Maximum area of a triangular stacking fault in an off-cut 4H-SiC drift layer

Result

A basal-plane dislocation crosses a layer of thickness h along the steepest line of the basal plane. The basal plane is tilted by θ from the surface. A right-triangular fault that opens from this dislocation with apex angle φ at the interface, and ends at the surface, has the area

A = h² tan φ / (2 sin² θ).

The area is measured in the basal plane. Under the premises below it is the largest area the fault can reach. For h = 30 µm, θ = 4° and an assumed φ = 60°, A = 0.160 mm².

Geometry and premises

The layer has a flat interface with the wafer and a flat surface parallel to it. Its thickness h is measured along the surface normal. The layer continues the basal planes of the wafer, so θ is the off-cut angle in both.

The fault lies in one basal plane. Three points of that plane name its corners:

P: the point on the interface where the dislocation enters the layer.
Q: the point on the surface where the dislocation ends.
S: the point on the surface where the second edge of the fault ends.

The dislocation splits into two partial dislocations, which bound the fault. The model keeps one partial on the line PQ and lets the other move away from it, to one side. The moving partial can turn about P as far as the line PS, which makes the angle φ with PQ. The fault therefore stays inside the wedge of angle φ at P, with 0 < φ < π/2. It does not enter the wafer, and it ends at the surface. The initial separation of the two partials is set to zero.

The value of φ comes from a further premise: PQ and PS both follow close-packed rows of the hexagonal basal net, and these rows are neighbours in direction. With net vectors a₁ = a(1, 0) and a₂ = a(−1/2, √3/2), two such rows run along a₁ and a₁ + a₂. Both vectors have length a, and their scalar product is a²/2. The cosine of the angle between them is 1/2, which gives φ = 60°.

The surface cuts the basal plane along a horizontal line. The steepest line of a tilted plane is perpendicular to its horizontal lines, so the triangle has its right angle at Q. The angles at P and S then add up to π/2. The angle at S is called ψ:

ψ = π/2 − φ = 30°.

Both φ and ψ are acute angles of the same triangle. The attempt below confuses them.

A wrong attempt

WRONG: this section contains an error, and its final area is wrong.

W1. The dislocation climbs the height h at the angle θ. Its length is L = h/sin θ = 430 µm.

W2. The fault ends at the surface along the leg QS. At the surface corner S its angle is ψ = 30°.

W3. The leg along the surface follows from the length of the dislocation and this angle: QS = L tan ψ = 248 µm.

W4. The triangle has a right angle at Q, so its area is half the product of the legs: A = L² tan ψ / 2 = h² tan ψ / (2 sin² θ) = 0.0534 mm².

End of the wrong attempt.

The symptom

The moving partial has to reach the surface, and its climb can be checked without using an area.

The legs of W1 and W3 give it the length

√(L² + L² tan² ψ) = L/cos ψ = 497 µm.

A line in the basal plane that makes the angle φ with the steepest line advances by cos φ along that steepest line for each unit of its own length. Each unit of advance along the steepest line raises it by sin θ. A partial of length p therefore climbs

p cos φ sin θ.

For the length found in the wrong attempt the climb is 17.3 µm. The layer is 30 µm thick, so this partial ends 12.7 µm below the surface. Step W2 had placed its end on the surface. The two statements contradict each other.

A limit shows the same fault without numbers. As φ → 0 at fixed h and θ, the line PS folds onto PQ and the wedge closes. The area must then tend to zero. The formula of W4 contains tan ψ = cot φ, which grows without bound in this limit.

One choice of angle hides the slip. At φ = π/4 the two acute angles are equal, and W4 gives the same area as the right formula. A trial calculation at that angle cannot tell the two formulas apart.

The faulty line

The faulty line is W3. Steps W1 and W2 are right, and so is the rule in W4 that the area is half the product of the legs.

In a right triangle the tangent of an acute angle is the opposite leg divided by the adjacent leg. Seen from S, the opposite leg is PQ, of length L, and the adjacent leg is QS. The correct relation at S is

tan ψ = L/QS, hence QS = L/tan ψ.

W3 multiplied by tan ψ where it had to divide. Seen from P, the adjacent leg is PQ and the opposite leg is QS, so that

tan φ = QS/L, hence QS = L tan φ.

The two corrected relations agree, because tan φ = 1/tan ψ when φ + ψ = π/2. The angle that multiplies L through its tangent is the one at the interface.

The mended derivation

Step 1: coordinates in the basal plane. Let u be the distance from P along the steepest line, counted towards the surface. Let v be the distance from PQ, counted towards the side on which the fault opens. A point at u lies at the height u sin θ above the interface.

Step 2: the layer. The height must lie between 0 and h. In the basal plane this is the strip

0 ≤ u ≤ L, with L = h/sin θ.

Step 3: the wedge. The points between PQ and the line of the second partial satisfy

0 ≤ v ≤ u tan φ.

Step 4: the bound. By the premises the fault is contained in both the strip and the wedge. Their common part is the triangle PQS. No fault under these premises has a larger area than this triangle, and the fault reaches that area when it fills the triangle.

Step 5: the area. At a given u the triangle has the width u tan φ. Integration over the strip gives

A = ∫₀ᴸ u tan φ du = L² tan φ / 2 = h² tan φ / (2 sin² θ).

Step 6: the numbers. The sides and the area are

PQ = L = 430 µm,
QS = L tan φ = 745 µm,
PS = L/cos φ = 860 µm,
A = 0.160 mm².

Step 7: the climb test. The second partial now climbs PS · cos φ · sin θ = L sin θ = h. It ends on the surface, and the contradiction with the climb is gone.

A check in three dimensions

The area can also be found from the corner positions. Let x run horizontally along the projection of PQ, let y run horizontally across it, and let z run along the surface normal. With P at the origin,

Q = (h cot θ, 0, h),
S = (h cot θ, h tan φ/sin θ, h).

The squared area of the triangle spanned by the vectors Q and S is

A² = [ |Q|² |S|² − (Q·S)² ] / 4.

The vectors Q and S differ by the y component of S alone, and Q has no y component. Therefore

|Q|² = h² cot² θ + h² = L²,
Q·S = L²,
|S|² = L² + L² tan² φ.

Inserting these gives A² = L⁴ tan² φ / 4. The positive root is the area of the mended derivation.

Size of the error

The wrong area divided by the right one is

tan ψ / tan φ = cot² φ = 0.333.

The thickness and the off-cut angle cancel from this ratio. With φ = 60° the slip loses 66.7 percent of the area in a layer of any thickness. In the present layer the loss is 0.107 mm².

Quantity: wrong attempt; mended derivation
Length of the dislocation PQ: 430 µm; 430 µm
Surface leg QS: 248 µm; 745 µm
Second partial PS: 497 µm; 860 µm
Climb of the second partial: 17.3 µm; 30 µm
Fault area: 0.0534 mm²; 0.160 mm²

The sign of the error depends on φ. For φ > π/4 the ratio cot² φ is below 1 and the slip makes the fault too small. For φ < π/4 it makes the fault too large.

Step 5 of the mended derivation gives the rising curve in the figure, which shows the fault area against φ at fixed h = 30 µm and θ = 4°; the falling curve is the wrong area of W4. The curves cross at φ = π/4, or 45°, where the slip is hidden, and they separate on both sides of it.

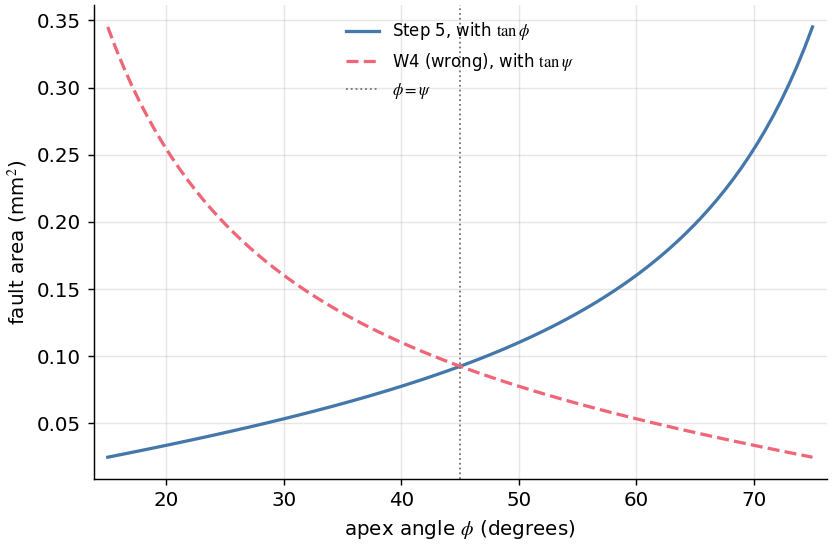

The error can be expressed as a wrong thickness. The right formula returns the wrong area if h is replaced by h cot φ, which is 17.3 µm. This equals the climb of the second partial in the wrong attempt.

It can also be expressed as a wrong off-cut angle θ′. At fixed h the right formula returns the wrong area if sin θ′ = tan φ sin θ, which gives θ′ = 6.94° in place of 4°.

The slip acts in the other direction when a thickness is inferred from a known area. Solving the right formula for h gives

h = sin θ √A √(2/tan φ).

With ψ in place of φ the inferred thickness is too large by the factor √(tan φ/tan ψ) = tan φ. The right area of this layer would then be assigned to a layer of 52.0 µm.

A side wall that cuts the fault

The slip can also change a yes-or-no answer. Take a model mesa with a vertical side wall parallel to the projection of PQ. The wall stands at an assumed distance w = 500 µm from PQ, on the side towards which the fault opens, and it stops the fault.

The right surface leg is 745 µm, which is longer than w. The fault meets the wall. The wrong leg is 248 µm, which is shorter than w, and the wrong attempt would predict that the fault stays clear of the wall.

The area that remains follows from strips parallel to PQ. At the distance v the triangle extends from u = v/tan φ to u = L. Integration from 0 to w, for w ≤ L tan φ, gives

A(w) = ∫₀ʷ (L − v/tan φ) dv = L w − w²/(2 tan φ).

For the model mesa this is 0.143 mm². At w = L tan φ the formula returns L² tan φ / 2, the area of the whole triangle.

An apex inside the layer

Suppose that the fault opens from a point on PQ at the height z₀ above the interface, with the same angle φ. The fault then has the thickness h − z₀ above its apex, and the mended derivation applies with h replaced by h − z₀:

A(z₀) = (h − z₀)² tan φ / (2 sin² θ).

This decreases as z₀ rises from 0 to h. An apex at the interface therefore gives the largest area. For an assumed height z₀ = 10 µm the area is 0.0712 mm², which is 0.444 of the maximum.

Dependence on the inputs

The logarithm of the area is

ln A = 2 ln h + ln tan φ − 2 ln sin θ − ln 2.

Its derivatives give the relative change of A for a small change of each input, with angles in radians:

∂ ln A/∂h = 2/h,
∂ ln A/∂θ = −2 cot θ,
∂ ln A/∂φ = 2/sin 2φ.

The area grows with h and φ and falls with θ. If the off-cut angle is larger by an assumed 0.1°, with h and φ fixed, the full formula gives an area smaller by 4.81 percent.

Reading a fault from above

A view along the surface normal projects the basal plane onto the surface. The leg QS is horizontal and keeps its length. The leg PQ shrinks to

ℓ = L cos θ = h cot θ.

The projected area is therefore A cos θ = 0.160 mm². The projected apex angle φ′ at P obeys tan φ′ = tan φ/cos θ, which gives φ′ = 60.06°.

Exercise. A made-up plan view of another layer, with the same off-cut angle, shows a full triangle with ℓ = 300 µm and QS = 520 µm. Find the thickness, the apex angle at the interface and the area in the basal plane.

Solution. The thickness is h = ℓ tan θ = 21.0 µm. The dislocation has the length ℓ/cos θ, so tan φ = QS cos θ/ℓ and φ = 60.0°. The area is half the product of the true legs:

A = ℓ · QS/(2 cos θ) = 0.0782 mm².

This last step uses two lengths and the off-cut angle, and no corner angle of the triangle. Inserting the h and φ just found into h² tan φ/(2 sin² θ) gives the same area. Inserting π/2 − φ for φ gives 0.0262 mm², which disagrees with the area from the legs and exposes the slip.